# The ionic charge behind a minimum

In a simple model of MgO, ions with rigid charges $\pm Q$ are joined by springs and carry an adjustable electronic polarizability. Raising that polarizability raises the electronic dielectric constant $\varepsilon$, while $Q$ and the springs stay fixed. The charge $Q$ appears on neither axis, but the red dashed curve contains it.

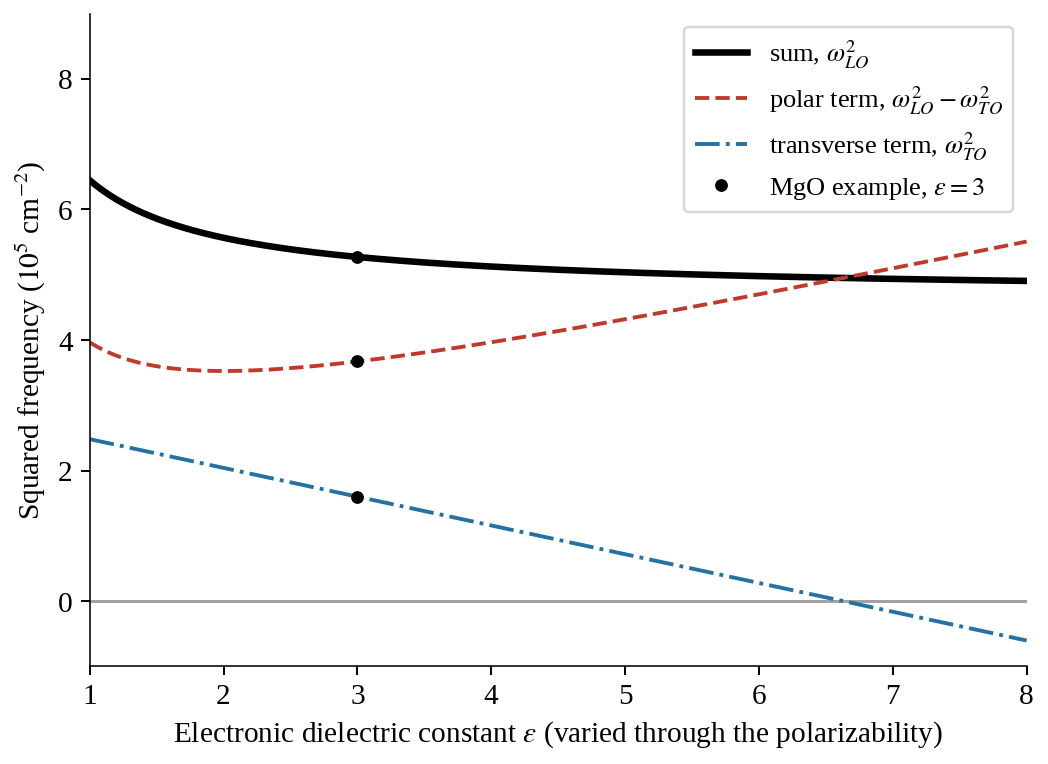

**Derivation.** The red curve is the part of the squared longitudinal frequency $\omega_{LO}^2$ that comes from the macroscopic field. In atomic units it equals $4\pi Z^{*2}/(\Omega\mu\varepsilon)$, with cell volume $\Omega$, reduced mass $\mu$ and Born charge $Z^*$. Local dipole fields enhance the rigid charge to $Z^*=Q(\varepsilon+2)/3$, so

$$
\omega_{LO}^2-\omega_{TO}^2=A\,\frac{(\varepsilon+2)^2}{\varepsilon}
=A\left[8+\frac{(\varepsilon-2)^2}{\varepsilon}\right],\qquad
A=\frac{4\pi Q^2}{9\Omega\mu}.
$$

The last term in the bracket is never negative and vanishes only at $\varepsilon=2$. The minimum therefore lies there whatever the charge, masses or springs, and its height is $8A$. ∎

**Reading the charge.** Find the lowest point of the red curve and divide its height by eight. This gives $A\approx0.44\times10^5$ cm$^{-2}$. With the rough inputs $\Omega=125.0$ bohr³ and $\mu=17587$ electron masses, and 1 hartree $=2.195\times10^5$ cm$^{-1}$,

$$
Q=\sqrt{\frac{9\Omega\mu}{4\pi}\cdot\frac{0.44\times10^5}{(2.195\times10^5)^2}}\approx1.2 .
$$

**Test on another curve.** The same local fields soften the transverse vibration: $\omega_{TO}^2$ is a constant minus $A(\varepsilon+2)$. The blue line must then fall by $7A\approx3.1$ axis units from $\varepsilon=1$ to $8$. Compare its two ends, counting the stretch below zero, where the model lattice is unstable. The drop agrees.

At the marked $\varepsilon=3$, the rigid charge of 1.2 acts as a Born charge of $1.2\times5/3=2.0$. In this model, two fifths of the Born charge comes from electrons responding to the moving ions.